# Quarter-power growth of a surface-diffusion halo with substrate loss

## Model and conventions

I want the width of the halo that solder atoms form ahead of a molten edge when they run along a thin surface layer and leak into the metal below. The setting is a model of tin on nickel at 300 °C, before a continuous compound layer forms. I take all transport parameters as assumed, so the numbers belong to the model.

The edge is fixed at $x=0$, the layer occupies $x>0$, and $y\ge 0$ is depth in the substrate. The layer has thickness $d$, diffusivity $D_s$ and concentration $c(x,t)$, uniform across $d$. The substrate has diffusivity $D_b<D_s$ and concentration $C(x,y,t)$. Both start empty, and $c(0,t)=c_0$ from $t=0$. The partition coefficient is one: $C(x,0,t)=c(x,t)$. Atoms leave the layer through its lower face alone, and there is no reaction. The balances are

$$d\,\partial_t c=dD_s\,\partial_x^2c+D_b\,\partial_yC\big|_{y=0},\qquad \partial_tC=D_b(\partial_y^2C+\partial_x^2C).$$

## Dimensional analysis

I first drop $\partial_x^2C$, so that each substrate column fills from above. Lengths along $x$ and along $y$ then carry independent dimensions, because no term converts one into the other:

$$[d]=Y,\quad [D_s]=X^2/T,\quad [D_b]=Y^2/T.$$

Five quantities ($x,t,d,D_s,D_b$) and three dimensions leave two groups:

$$\xi=\frac{x}{\lambda},\quad \lambda=d\sqrt{D_s/D_b},\qquad \theta=\frac{D_bt}{d^2}.$$

If storage in the layer, $d\,\partial_tc$, is dropped too, $d$ and $D_s$ enter as the product $dD_s$. One group remains, $x^2\sqrt{D_b/t}/(dD_s)$. The quarter power follows before any equation is solved:

$$x\propto (dD_s)^{1/2}(t/D_b)^{1/4}.$$

Restoring $\partial_x^2C$ restores a third group, $r=D_b/D_s$. With $\eta=y/d$, $u=c/c_0$ and $U=C/c_0$ the full equations are

$$u_\theta=u_{\xi\xi}+U_\eta|_0,\qquad U_\theta=U_{\eta\eta}+r\,U_{\xi\xi}.$$

## The quasi-steady halo

A column whose surface has been at $c$ since $t=0$ has $C=c\,\mathrm{erfc}\big(y/\sqrt{4D_bt}\big)$ and takes up the flux $c\sqrt{D_b/(\pi t)}$. My closure uses this flux with the present value of $c$ and drops storage:

$$dD_s\,\partial_x^2c=c\sqrt{\frac{D_b}{\pi t}}.$$

The solution that decays away from the edge is

$$c=c_0e^{-x/L},\qquad L=(dD_s)^{1/2}\left(\frac{\pi t}{D_b}\right)^{1/4}.$$

Doubling $L$ takes sixteen times the time, and $dL/dt=L/(4t)$.

I check the dropped storage by putting the solution back. Since $\partial_tc=c\,x/(4Lt)$,

$$\frac{\text{storage}}{\text{loss}}=\frac{x}{4L}\sqrt{\frac{\pi}{\theta}}.$$

At fixed $x/L$ this vanishes as $\theta\to\infty$. The treatment of history does not become exact in the same way. For a column that starts empty, superposition gives the loss flux

$$J=\sqrt{\frac{D_b}{\pi}}\int_0^t\frac{\partial_{t'}c\,dt'}{\sqrt{t-t'}}\;\ge\; c\sqrt{\frac{D_b}{\pi t}}\quad\text{if } c \text{ rises with time}.$$

The closure therefore understates the loss. I solve the column model without it to find by how much.

## Column model without the closure

A Laplace transform in $\theta$ (variable $s$, $r=0$) gives $\bar U=\bar u\,e^{-\sqrt s\,\eta}$ and

$$\bar u=\frac1s\exp\!\left(-\xi\sqrt{s+\sqrt s}\right).$$

As a width that is defined in every regime I use the gradient length at the edge,

$$\ell=-\frac{c_0}{\partial_xc|_{x=0}}=\frac{\lambda}{g(\theta)},\qquad \bar g=\frac{\sqrt{s+\sqrt s}}{s}.$$

For the exponential halo $\ell=L$. I collapse the inversion contour onto the negative real axis and put $s=-q^4$. On the upper lip $s+\sqrt s=q^2(i-q^2)$, and the imaginary part of the root gives

$$g(\theta)=\frac4\pi\int_0^\infty\sqrt{\frac{\sqrt{1+q^4}+q^2}{2}}\;e^{-q^4\theta}\,dq .$$

**Large $\theta$.** Small $q$ governs the integral. The root expands as $(1+q^2/2+\dots)/\sqrt2$, so

$$g=\frac{\theta^{-1/4}}{\Gamma(3/4)}+\frac{\theta^{-3/4}}{2\,\Gamma(1/4)}+\dots$$

$$\ell=\Gamma(\tfrac34)(dD_s)^{1/2}\left(\frac{t}{D_b}\right)^{1/4}\left[1-\frac{\Gamma(3/4)}{2\Gamma(1/4)}\frac{d}{\sqrt{D_bt}}+\dots\right].$$

The power agrees with the closure and the prefactor differs: $L/\ell\to\pi^{1/4}/\Gamma(3/4)=$ 1.086.

**Small $\theta$.** Here $s$ is large, and $\bar g=s^{-1/2}+\tfrac12s^{-1}+\dots$ inverts term by term to $g=1/\sqrt{\pi\theta}+\tfrac12+\dots$, hence

$$\ell=\sqrt{\pi D_st}\left[1-\frac{\sqrt{\pi D_bt}}{2d}+\dots\right].$$

This is free surface diffusion with the first effect of loss.

The local growth exponent $p=d\ln\ell/d\ln t$ follows from the two brackets:

$$p=\frac12-\frac{\sqrt{\pi\theta}}4+\dots\ (\theta\to0),\qquad p=\frac14+\frac{\Gamma(3/4)}{4\Gamma(1/4)}\theta^{-1/2}+\dots\ (\theta\to\infty).$$

## Shape: near and far

For $\theta\to\infty$ at fixed $z=\xi/\theta^{1/4}=\pi^{1/4}x/L$, the transform becomes $\bar u=e^{-\xi s^{1/4}}/s$. The same contour, with the pole at $s=0$ contributing 1, gives

$$u(z)=1-\frac4\pi\int_0^\infty e^{-zq/\sqrt2}\sin\!\left(\frac{zq}{\sqrt2}\right)e^{-q^4}\frac{dq}{q}.$$

I compare it with the exponential at multiples of $L$:

| $x/L$ | closure $e^{-x/L}$ | column model $u$ |
|---|---|---|
| 1 | 0.368 | 0.310 |
| 2 | 0.135 | 0.0831 |
| 3 | 0.0498 | 0.0197 |

The column model lies below the exponential at all three points, in line with the understated loss.

For large $z$ I evaluate the inversion at the saddle of $s-zs^{1/4}$, which sits at $s_0=(z/4)^{4/3}$. There the exponent is $-3s_0$ and its second derivative is $3/(4s_0)$, so

$$u\simeq\sqrt{\frac{2}{3\pi s_0}}\;e^{-3s_0},\qquad s_0=\left(\frac z4\right)^{4/3}.$$

The far tail thus falls with the $4/3$ power of distance in its exponent, faster than $e^{-x/L}$. A contour of fixed $c/c_0$ still has fixed $z$ in this limit, so it too advances as $t^{1/4}$.

## Lateral diffusion in the substrate

I now let $r$ be nonzero and look for the mode $\bar U=e^{-\kappa\xi-m\eta}/s$. The side condition is that the substrate at $x=0$ carries the mode's own depth profile. The two balances require $m^2=s-r\kappa^2$ and $\kappa^2=s+m$, whose root with $m>0$ is

$$\kappa^2=s-\frac r2+\sqrt{s-rs+\frac{r^2}4}.$$

To first order in $r$, $\kappa^2=s+\sqrt s-\tfrac r2(1+\sqrt s)$. At small $s$ the edge flux $\kappa/s$ gains the term $-\tfrac r4s^{-5/4}$, which inverts to $-\tfrac r4\theta^{1/4}/\Gamma(5/4)$. With both leading corrections,

$$\ell=\Gamma(\tfrac34)\lambda\theta^{1/4}\left[1+\frac{\Gamma(3/4)}{\Gamma(1/4)}\left(r\sqrt\theta-\frac1{2\sqrt\theta}\right)+\dots\right].$$

The coefficient of $r\sqrt\theta$ belongs to the stated side condition. The quarter-power window is

$$\theta\gg1\quad\text{and}\quad r\sqrt\theta=\frac{D_b^{3/2}t^{1/2}}{dD_s}\ll1 .$$

Together these imply $D_b\ll D_s$. The converse fails: for any given $r$, a small enough $t$ violates the first condition and a large enough $t$ the second.

For $s\to0$ at fixed $r$, $\kappa^2\to s/r$, and the same side condition gives $\ell\to\sqrt{\pi D_bt}$. The substrate then sets the width.

## Crossovers

I define a crossover as the point where neighbouring leading laws for $\ell$ are equal. Both ends have the same constant:

$$\theta_1=a,\qquad \theta_2=\frac a{r^2},\qquad a=\frac{\Gamma(3/4)^4}{\pi^2}.$$

Here $a=$ 0.228. In time,

$$t_1=a\frac{d^2}{D_b},\qquad t_2=a\frac{d^2D_s^2}{D_b^3}.$$

| Regime | $\ell$ | reached by |
|---|---|---|
| free surface | $\sqrt{\pi D_st}$ | small $t$, small $D_b$, large $d$ |
| halo with loss | $\Gamma(3/4)(dD_s)^{1/2}(t/D_b)^{1/4}$ | $t_1\ll t\ll t_2$ |
| substrate | $\sqrt{\pi D_bt}$ | large $t$, large $D_b$, small $d$, small $D_s$ |

Raising $D_s$ leaves $\theta$ unchanged and lowers $r\sqrt\theta$, so $D_s$ has no upper crossover.

## Numbers for the model

I assume $d=$ 0.5 nm, $D_s=$ 10⁻¹⁰ m²/s and $D_b=$ 10⁻¹⁸ m²/s at 300 °C, and take a contact time $t=$ 60 s. Then:

- The scaled time is $\theta=$ 240, and $r\sqrt\theta=$ 1.55 × 10⁻⁷.
- The substrate diffusion depth is $\sqrt{D_bt}=$ 7.75 nm.
- The quasi-steady halo has $L=$ 26.2 µm.
- The integral for $g$ gives $\ell=$ 23.9 µm.
- Without loss the gradient length would be $\sqrt{\pi D_st}=$ 137 µm.
- Storage at $x=L$ is 2.86 % of the loss.

The crossovers, moving one parameter and holding the others, are:

| Parameter | lower end of window | upper end of window |
|---|---|---|
| $t$ (s) | 0.0571 | 5.71 × 10¹⁴ |
| $d$ (nm) | 1.62 × 10⁻⁷ | 16.2 |
| $D_b$ (m²/s) | 9.52 × 10⁻²² | 2.12 × 10⁻¹⁴ |
| $D_s$ (m²/s) | 3.24 × 10⁻¹⁷ | none |

The lower end for $d$ is a formal bound of the continuum equations. The chosen point lies inside the window. By the leading correction, the growth exponent comes within 0.01 of $1/4$ at $t=$ 17.8 s.

The column model's gradient length $\ell$ is compared with the free-surface and quarter-power laws as the contact time varies, with $d=$ 0.5 nm, $D_s=$ 10⁻¹⁰ m²/s and $D_b=$ 10⁻¹⁸ m²/s held fixed. The full curve passes from the first law to the second around $t_1=$ 0.0571 s, where the two laws cross, and lies below both there.

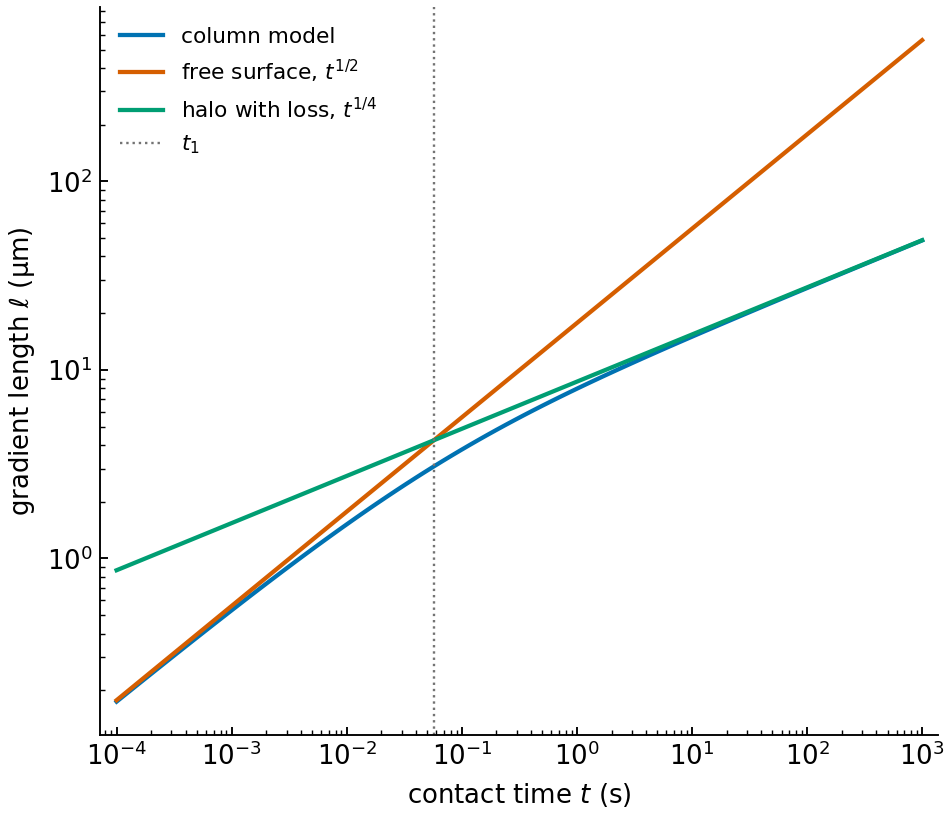

## Temperature

I hold $t$ and $d$ fixed, keep the partition coefficient at one, and let $D_s\propto e^{-E_s/k_BT}$ and $D_b\propto e^{-E_b/k_BT}$. Then

$$\frac{d\ln L}{dT}=\frac{2E_s-E_b}{4k_BT^2}.$$

The halo shrinks on heating if $E_b>2E_s$: the gain in leakage then outweighs the gain in surface transport. With assumed energies $E_s=$ 0.5 eV and $E_b=$ 1.8 eV, the relative change of $L$ at 300 °C is −0.707 % per kelvin. In this model a hotter joint has a narrower halo at equal time, as long as the quarter-power window still holds.